\section*{Total bandwidth of Harper's equation and the Thouless constant}

\subsection*{Premises and statement}

Let $p$ and $q\ge 3$ be coprime positive integers, $\alpha=p/q$ and $\lambda>0$. With energies in units of the hopping, Harper's equation is
\begin{equation}\label{harper}
\psi_{n+1}+\psi_{n-1}+2\lambda\cos(2\pi\alpha n+\theta)\,\psi_n=E\psi_n .
\end{equation}
The potential has period $q$, so by Bloch's theorem we take $\psi_{n+q}=e^{i\kappa}\psi_n$. This turns \eqref{harper} into the eigenvalue problem of a Hermitian $q\times q$ matrix $H(\kappa,\theta)$. The spectrum is defined as the set of its eigenvalues for all real $\kappa$ and all real $\theta$, and the total bandwidth $W(\lambda)$ is the length of this set. Two statements are to be proved.

(a) For fixed $\lambda$ and any choice of numerators $p$ coprime to $q$, $W\to4|1-\lambda|$ as $q\to\infty$.

(b) For $\lambda=1$ and $\alpha=1/q$, $qW\to32G/\pi$, where Catalan's constant is
\begin{equation}\label{catalan}
G=\sum_{k=0}^{\infty}\frac{(-1)^k}{(2k+1)^2}=0.91597.
\end{equation}

\subsection*{1. The characteristic polynomial and the subbands}

Call a Hermitian matrix a ring if its off-diagonal entries, the links, join neighbouring sites $n$ and $n+1$, with site $q+1$ identified with site $1$. In the permutation expansion of its characteristic determinant, a link either occurs together with its conjugate or belongs to one of the two cycles that run round the whole ring. The determinant is therefore $Q(E)-2\,\mathrm{Re}\,\Pi$, where $\Pi$ is the product of the links in one direction and $Q$ is fixed by the diagonal entries and the moduli of the links.

For $H$ we have $\Pi=e^{i\kappa}$, and $Q$ is a trigonometric polynomial of degree $q$ in $\theta$. The shift $\theta\to\theta+2\pi\alpha$ relabels the sites cyclically and leaves $Q$ unchanged. Since $p$ and $q$ are coprime, $Q$ has period $2\pi/q$, so its harmonics are $1$ and $e^{\pm iq\theta}$. The coefficient of $e^{iq\theta}$ comes from the product of the diagonal entries. It equals $(-\lambda)^qe^{i\pi p(q-1)}=-\lambda^q$, because $p(q-1)$ has the parity of $q-1$. This gives Chambers' relation
\begin{equation}\label{chambers}
\det(E-H)=P(E)-2\cos\kappa-2\lambda^q\cos q\theta ,
\end{equation}
where $P$ is a real monic polynomial of degree $q$, independent of $\kappa$ and $\theta$. The spectrum is thus the set
\begin{equation}\label{spectrum}
|P(E)|\le C,\qquad C=2+2\lambda^q .
\end{equation}

As $H$ is Hermitian, $P(E)=c$ has $q$ real roots for every $c$ in $[-C,C]$. For $|c|<C$ they are simple, since at a multiple root a small change of $c$ of suitable sign would make two roots complex. Label them $E_1(c)>\dots>E_q(c)$. Because $P$ is monic, $P'(E_j)$ has the sign $(-1)^{j-1}$. As $c$ runs from $-C$ to $C$, the root $E_j(c)$ therefore sweeps monotonically through an interval, the $j$th subband, which contains one zero $E_j^0=E_j(0)$ of $P$. Different subbands share no interior point, so
\begin{equation}\label{width}
W=\sum_{j=1}^{q}\Delta_j,\qquad \Delta_j=(-1)^{j-1}\bigl[E_j(C)-E_j(-C)\bigr].
\end{equation}

\subsection*{2. An equivalent ring with zero diagonal}

Define the unitary operators $(U\psi)_n=\psi_{n+1}$ and $(V\psi)_n=e^{i(2\pi\alpha n+\theta)}\psi_n$. They obey $UV=e^{2\pi i\alpha}VU$, $U^q=e^{i\kappa}$ and $V^q=e^{iq\theta}$. With $Z=U^\dagger V$,
\begin{equation}
H=U(1+\lambda Z)+\text{h.c.},\qquad ZU=e^{-2\pi i\alpha}UZ .
\end{equation}
A change of $\theta$ multiplies $Z$ by a phase, so for each $\kappa$ we can choose $\theta$ such that $Z$ has a normalised eigenvector $|0\rangle$ with eigenvalue $-1$. The vectors $|n\rangle=U^n|0\rangle$, $n=1,\dots,q$, have the distinct eigenvalues $-e^{-2\pi i\alpha n}$ and form an orthonormal basis, in which
\begin{equation}
U(1+\lambda Z)|n\rangle=\bigl(1-\lambda e^{-2\pi i\alpha n}\bigr)|n+1\rangle,\qquad |q+1\rangle=e^{i\kappa}|1\rangle .
\end{equation}
In this basis $H$ is a ring with zero diagonal. The links $n=1,\dots,q-1$ have the positive product $1+\lambda+\dots+\lambda^{q-1}$, so a change of the phases of the basis vectors makes each of them positive and leaves the closing link unchanged. The result is a ring $R(\kappa)$ with links
\begin{equation}\label{links}
b_n=\bigl|1-\lambda e^{2\pi i\alpha n}\bigr|=b_{q-n}\qquad(1\le n\le q-1)
\end{equation}
between sites $n$ and $n+1$, and the link $(1-\lambda)e^{i\kappa}$ between sites $q$ and $1$.

The eigenvalues of $Z$ give $Z^q=(-1)^q$, while reordering the factors gives $Z^q=(-1)^{q-1}e^{i(q\theta-\kappa)}$. Our choice of $\theta$ therefore satisfies $e^{iq\theta}=-e^{i\kappa}$, and \eqref{chambers} becomes
\begin{equation}\label{ring}
\det\bigl(E-R(\kappa)\bigr)=P(E)-2(1-\lambda^q)\cos\kappa .
\end{equation}

Two consequences follow. First, the links show that $R(\pi/2)$ at coupling $\lambda$ is $\lambda$ times $R(-\pi/2)$ at coupling $1/\lambda$. Hence $P_\lambda(E)=\lambda^qP_{1/\lambda}(E/\lambda)$. The bound $C$ scales by the same factor $\lambda^q$, which gives the duality
\begin{equation}\label{dual}
W(\lambda)=\lambda\,W(1/\lambda).
\end{equation}

Second, at the self-dual point $\lambda=1$ the closing link vanishes. The ring becomes an open chain $T$ with $P(E)=\det(E-T)$ and $b_1\cdots b_{q-1}=q$. Cramer's rule gives $[(E-T)^{-1}]_{1q}=q/P(E)$. Taking the residue at $E_j^0$, with $\phi_j$ the real normalised eigenvector of $T$, we obtain
\begin{equation}\label{residue}
\phi_j(1)\,\phi_j(q)=\frac{q}{P'(E_j^0)} .
\end{equation}

\subsection*{3. A sum rule}

Put $R_+=R(0)$, $R_-=R(\pi)$ and $c_0=2(1-\lambda^q)$. By \eqref{ring} the eigenvalues of $R_\pm$ are $E_j(\pm c_0)$. They are simple for every $\lambda>0$, because $|c_0|<C$.

The mirror operation $M:n\to q+1-n$ commutes with both matrices by \eqref{links}, so each eigenvector has parity $+1$ or $-1$. At $\lambda=1$ both matrices equal $T$, and \eqref{residue} shows that the parity of the $j$th eigenvector is the sign of $P'(E_j^0)$, namely $(-1)^{j-1}$. An eigenvector of a simple eigenvalue varies continuously with $\lambda$, so it keeps this parity for all $\lambda>0$. Consequently
\begin{equation}
\mathrm{Tr}(MR_\pm)=\sum_{j=1}^q(-1)^{j-1}E_j(\pm c_0).
\end{equation}
The difference $R_+-R_-$ has the entry $2(1-\lambda)$ at positions $(1,q)$ and $(q,1)$ and zeros elsewhere. Multiplication by $M$ moves these two entries to the diagonal, so
\begin{equation}\label{sumrule}
\sum_{j=1}^q(-1)^{j-1}\bigl[E_j(c_0)-E_j(-c_0)\bigr]=4(1-\lambda).
\end{equation}
For $\lambda<1$ the $j$th term is the length of the inner part $|P|\le c_0$ of the $j$th subband. These inner parts have the total length $4(1-\lambda)$ for every $p$ and $q$.

\subsection*{4. The limit for $\lambda\ne1$}

Let $\lambda<1$. Each subband has two outer parts, on which $c_0\le|P|\le C$. At $\theta=0$ the eigenvalues obey $P=2\cos\kappa+2\lambda^q$. This value falls from $C$ to $c_0$ as $\kappa$ grows from $0$ to $\kappa_0$, where
\begin{equation}
\cos\kappa_0=1-2\lambda^q,\qquad \kappa_0=2\arcsin\lambda^{q/2}.
\end{equation}
Likewise, at $\theta=\pi/q$ the value of $P$ rises from $-C$ to $-c_0$ as $\kappa$ goes from $\pi$ to $\pi-\kappa_0$.

The substitution $\psi_n\to e^{i\kappa n/q}\psi_n$ spreads the Bloch phase evenly over the links of $H$, and in that form $\|\partial H/\partial\kappa\|\le2/q$. By Weyl's inequality an eigenvalue then moves by at most $2\kappa_0/q$ on either path. The $2q$ outer parts together have a length of at most $4\kappa_0$. Adding \eqref{sumrule}, and using \eqref{dual} for $\lambda>1$, we find
\begin{equation}\label{bounds}
4|1-\lambda|\le W\le4|1-\lambda|+8\max(1,\lambda)\arcsin\mu^{q/2},
\end{equation}
where $\mu=\min(\lambda,1/\lambda)$. For $\lambda\ne1$ the last term tends to zero as $q\to\infty$, which proves (a) in this case.

\subsection*{5. A bound on each subband at $\lambda=1$}

Now $C=4$. Let $d$ be the distance from the zero $E_j^0$ to the upper edge of its subband, and put $F(E)=P(E)/(E-E_j^0)$. The logarithmic derivative
\begin{equation}
\frac{F'}{F}=\sum_{k\ne j}\frac{1}{E-E_k^0}
\end{equation}
decreases across the subband. Since $|P|$ grows from the zero up to the edge, $P'/P\ge0$ at the edge, that is, $F'/F\ge-1/d$ there. The same inequality then holds on the whole interval of length $d$. Integration shows that $|F|$ at the edge, which is $4/d$, is at least $|F(E_j^0)|/e=|P'(E_j^0)|/e$. Thus $d\le4e/|P'(E_j^0)|$, and the same argument applies to the lower edge.

Define the weights $\rho_j=\phi_j(1)^2$. Since $\phi_j(q)=\pm\phi_j(1)$, equation \eqref{residue} gives
\begin{equation}\label{each}
\Delta_j\le\frac{8e}{|P'(E_j^0)|}=\frac{8e}{q}\,\rho_j .
\end{equation}
Completeness of the eigenvectors gives the moments
\begin{equation}\label{moments}
\sum_j\rho_j=1,\qquad \sum_j\rho_j\,(E_j^0)^2=(T^2)_{11}=b_1^2 .
\end{equation}
The first of these yields
\begin{equation}\label{critical}
W(1)\le\frac{8e}{q}
\end{equation}
for every $p$ coprime to $q$. This completes the proof of (a).

\subsection*{6. WKB form of $P$ near $E=0$ for $\lambda=1$, $\alpha=1/q$}

The links are now $b_n=2\sin(\pi n/q)$. Introduce the scaled energy $x$ by
\begin{equation}
E=\frac{4\pi x}{q},\qquad |x|\le X,
\end{equation}
with $X$ fixed as $q\to\infty$. The error estimates below are uniform on this interval.

Let $D_n$ be the determinant of the upper left $n\times n$ block of $E-T$, with $D_0=1$. It obeys $D_{n+1}=ED_n-b_n^2D_{n-1}$, so $u_n=D_n/(b_1\cdots b_n)$ satisfies
\begin{equation}\label{rec}
b_{n+1}u_{n+1}+b_nu_{n-1}=Eu_n,\qquad u_0=1,\quad b_0=0 .
\end{equation}
Expand the full determinant about link $m$ and use the mirror symmetry for the lower block. This gives $P=D_mD_{q-m}-b_m^2D_{m-1}D_{q-m-1}$. With $b_1\cdots b_{q-1}=q$ it becomes
\begin{equation}\label{cut}
P=q\,b_m\,(u_mu_{q-m}-u_{m-1}u_{q-m-1}).
\end{equation}
We take $m=\lfloor q/2\rfloor$, so $u_n$ must be carried from the end of the chain to its centre.

\textbf{End of the chain.} At fixed $n$ we have $qb_n\to2\pi n$, so $u_n\to v_n$, where
\begin{equation}
(n+1)v_{n+1}+nv_{n-1}=2xv_n,\qquad v_0=1 .
\end{equation}
Multiplying by $t^n$ and summing, we find that $g(t)=\sum_nv_nt^n$ obeys $(1+t^2)g'=(2x-t)g$ with $g(0)=1$. The solution is
\begin{equation}
g(t)=(1+it)^{-1/2-ix}\,(1-it)^{-1/2+ix}.
\end{equation}
By Darboux's theorem the coefficients at large $n$ follow from the singularities on the circle of convergence. Near $t=-i$ the first factor equals $2^{-1/2-ix}$, and the coefficient of $t^n$ in the second is asymptotically $i^nn^{-1/2-ix}/\Gamma(\tfrac12-ix)$. The point $t=i$ contributes the complex conjugate. Using $|\Gamma(\tfrac12+ix)|^2=\pi/\cosh\pi x$, we obtain
\begin{equation}\label{end}
v_n=\sqrt{\frac{2\cosh\pi x}{\pi n}}\,\Bigl[\cos\Bigl(\frac{\pi n}{2}-x\ln2n+\gamma(x)\Bigr)+O(1/n)\Bigr],
\end{equation}
where $\gamma(x)=\mathrm{Im}\ln\Gamma(\tfrac12+ix)$ is the continuous branch with $\gamma(0)=0$.

\textbf{Interior.} Fix a large $N$ and consider $N\le n\le q/2+1$. Put $\beta_n=2\sin[\pi(n+\tfrac12)/q]$ and $w_n=\sqrt{q\beta_n}\,u_n$. The identity
\begin{equation}
\beta_{n-1}\beta_n=b_n^2-4\sin^2\frac{\pi}{2q}
\end{equation}
shows that $b_n/\sqrt{\beta_{n-1}\beta_n}=1+O(n^{-2})$. Up to terms $O(n^{-2})$ in its coefficients, \eqref{rec} therefore reads
\begin{equation}\label{interior}
w_{n+1}+w_{n-1}=\frac{E}{\beta_n}\,w_n,\qquad \frac{E}{\beta_n}=O(1/n).
\end{equation}
The WKB solutions are $e^{\pm iS(n)}$ with
\begin{equation}
S(n)=\frac{\pi n}{2}-x\ln\tan\frac{\pi(2n+1)}{4q},\qquad S'(n)=\frac{\pi}{2}-\frac{E}{2\beta_n}.
\end{equation}
Indeed $2\cos S'=E/\beta_n+O(n^{-3})$ and $S''=O(n^{-2})$, so they satisfy \eqref{interior} with a remainder $O(n^{-2})$. They are bounded, and their discrete Wronskian stays away from zero because $S'$ is close to $\pi/2$. Variation of constants and Gronwall's inequality then bound the accumulated error by a constant times $\sum_{n\ge N}n^{-2}$, which is $O(1/N)$ uniformly in $q$.

\textbf{Matching.} At $n=N$ and $N+1$ we have $q\beta_n\to\pi(2n+1)$ and $(4q/\pi)\tan[\pi(2n+1)/4q]\to2n+1$ as $q\to\infty$. The combination of WKB solutions that agrees with \eqref{end} at these two sites is
\begin{equation}
w_n=2\sqrt{\cosh\pi x}\,\cos\Bigl(S(n)-x\ln\frac{4q}{\pi}+\gamma(x)\Bigr)+O(1/N).
\end{equation}
At the centre of the chain $\beta_n\to2$ and the tangent tends to $1$. Letting first $q$ and then $N$ grow, we find there
\begin{equation}
u_n=\sqrt{\frac{2\cosh\pi x}{q}}\,\Bigl[\cos\Bigl(\frac{\pi n}{2}-\chi\Bigr)+o(1)\Bigr],\qquad \chi=x\ln\frac{4q}{\pi}-\gamma(x).
\end{equation}
Insert this in \eqref{cut}, with $b_m\to2$. Lowering $n$ by one turns each cosine into a sine, so the two products combine into the cosine of the summed arguments, $\pi q/2-2\chi$. The result is
\begin{equation}\label{wkb}
P\Bigl(\frac{4\pi x}{q}\Bigr)=4\cosh(\pi x)\cos\Phi(x)+o(1),\qquad \Phi=2x\ln\frac{4q}{\pi}-2\gamma(x)-\frac{\pi q}{2}.
\end{equation}

\subsection*{7. Summation of the widths}

By \eqref{spectrum} and \eqref{wkb}, the condition for $x$ to lie in the spectrum is
\begin{equation}
|\cos\Phi(x)|\le\frac{1}{\cosh\pi x}+o(1).
\end{equation}
In each period $\pi$ of $\Phi$, the inequality $|\cos\Phi|\le s$ with $0\le s\le1$ holds on the fraction $(2/\pi)\arcsin s$. The slope $\Phi'=2\ln q+O(1)$ grows without bound, whereas $\cosh\pi x$ is independent of $q$. Divide $[-X,X]$ into short intervals and, on each, bound $1/\cosh\pi x$ by its least and greatest values. As $q\to\infty$ each interval holds arbitrarily many periods, on which $\Phi$ is asymptotically linear, so the fraction applies to both bounds. Refining the division gives a Riemann integral. With $dE=(4\pi/q)\,dx$, the length $W_X$ of the spectrum inside $|x|\le X$ obeys
\begin{equation}\label{window}
\lim_{q\to\infty}qW_X=4\pi\int_{-X}^{X}\frac{2}{\pi}\arcsin\frac{1}{\cosh\pi x}\,dx=16\int_0^X\arcsin\frac{1}{\cosh\pi x}\,dx .
\end{equation}

It remains to bound the spectrum outside this window. For large $q$, \eqref{wkb} places a zero of $P$ in each of the intervals $X/2<\pm x<X$. A subband contains one zero, so any subband that reaches beyond $|x|=X$ has its own zero at $|E_j^0|>2\pi X/q$. The second moment in \eqref{moments} is $b_1^2\le(2\pi/q)^2$, so the weights $\rho_j$ of these subbands sum to at most $1/X^2$. By \eqref{each},
\begin{equation}
0\le q\,(W-W_X)\le\frac{8e}{X^2}.
\end{equation}
We may therefore let $X\to\infty$ in \eqref{window}.

For $s\ge0$ the double-angle formula gives $\arcsin(1/\cosh s)=2\arctan e^{-s}$. Expand the arctangent and integrate term by term, which is allowed because the integrated series converges absolutely:
\begin{equation}
\int_0^\infty\arcsin\frac{1}{\cosh s}\,ds=2\sum_{k=0}^\infty\frac{(-1)^k}{2k+1}\int_0^\infty e^{-(2k+1)s}\,ds=2G .
\end{equation}
The substitution $s=\pi x$ in \eqref{window} now gives the Thouless constant,
\begin{equation}\label{thouless}
\lim_{q\to\infty}qW(1)=\frac{32G}{\pi}=9.330\qquad(\alpha=1/q),
\end{equation}
which proves (b).

\subsection*{8. Illustration: a bichromatic optical lattice}

Consider non-interacting atoms in a primary lattice with sites at $y_n=n\pi/k_1$, to which a secondary potential $V_2\sin^2(k_2y+\varphi)$ is added. The model keeps one orbital of even density per site, a nearest-neighbour hopping $-J$, and the diagonal matrix elements of the secondary potential. These elements are
\begin{equation}
\frac{V_2}{2}-\frac{\eta V_2}{2}\cos\Bigl(2\pi\frac{k_2}{k_1}n+2\varphi\Bigr),
\end{equation}
where $\eta$ is the average of $\cos2k_2y$ over the orbital centred at $y=0$. Choose $k_2/k_1=1+1/q$. Writing the energy of the atom as $V_2/2-JE$ then gives \eqref{harper} with
\begin{equation}
\alpha=\frac1q,\qquad \theta=2\varphi,\qquad \lambda=\frac{\eta V_2}{4J}.
\end{equation}
The critical depth is $V_c=4J/\eta$. The energies allowed for some relative phase $\varphi$ of the two lattices fill a set of total width $JW$.

Take $q=21$ and the assumed model parameters $J/h=100$ Hz and $\eta=0.8$, with $h$ Planck's constant. Then $V_c/h=500$ Hz. The table gives $JW/h$ from \eqref{width}, with the subband edges found by diagonalising $H(0,0)$ and $H(\pi,\pi/q)$. The lower bound is $4|1-\lambda|J/h$. The upper bound comes from \eqref{bounds} for $\lambda\ne1$ and from \eqref{critical} for $\lambda=1$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$V_2/h$ (Hz) & $\lambda$ & lower bound (Hz) & $JW/h$ (Hz) & upper bound (Hz)\\
\hline
250 & 0.50 & 200.0 & 200.0 & 200.6\\
450 & 0.90 & 40.0 & 54.4 & 309.7\\
500 & 1.00 & 0 & 43.5 & 103.6\\
550 & 1.10 & 40.0 & 57.6 & 371.3\\
1000 & 2.00 & 400.0 & 400.0 & 401.1\\
\hline
\end{tabular}
\end{center}

In the first and last rows the width of the model agrees with $4|1-\lambda|J/h$ to better than one percent. Of the five depths, the critical one gives the smallest width, with $qW=9.12$. The asymptotic law \eqref{thouless} gives at that depth
\begin{equation}
\frac{JW}{h}\simeq\frac{32G}{\pi q}\,\frac{J}{h}=44.4\ \text{Hz},
\end{equation}
which lies 2.3 percent above the 43.5 Hz found by diagonalisation.

The total width follows the lower bound $4|1-\lambda|J/h$ far from the critical depth, but where that bound falls to zero it passes through a rounded minimum close to the Thouless value. The figure shows $JW/h$ from diagonalisation against $V_2/h$, with $q=21$, $J/h=100$ Hz and $\eta=0.8$ held fixed. By (a), the curve closes onto the V-shaped lower bound as $q\to\infty$.

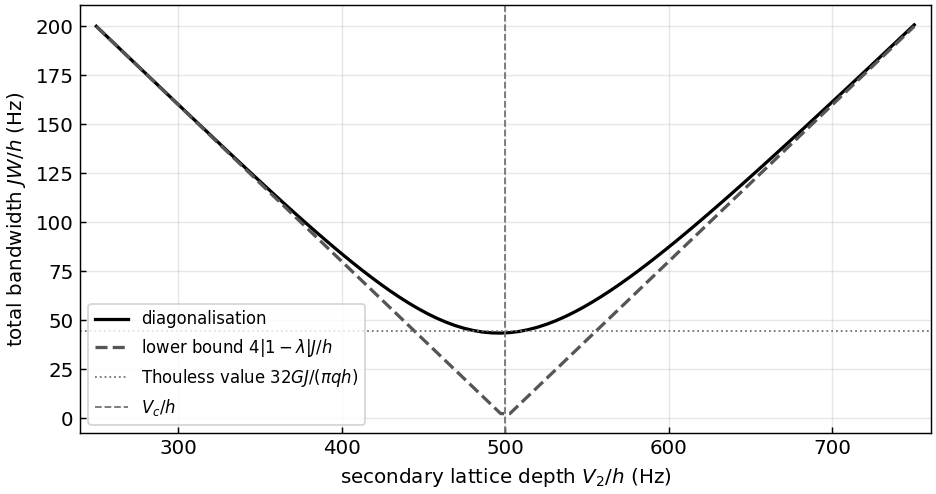

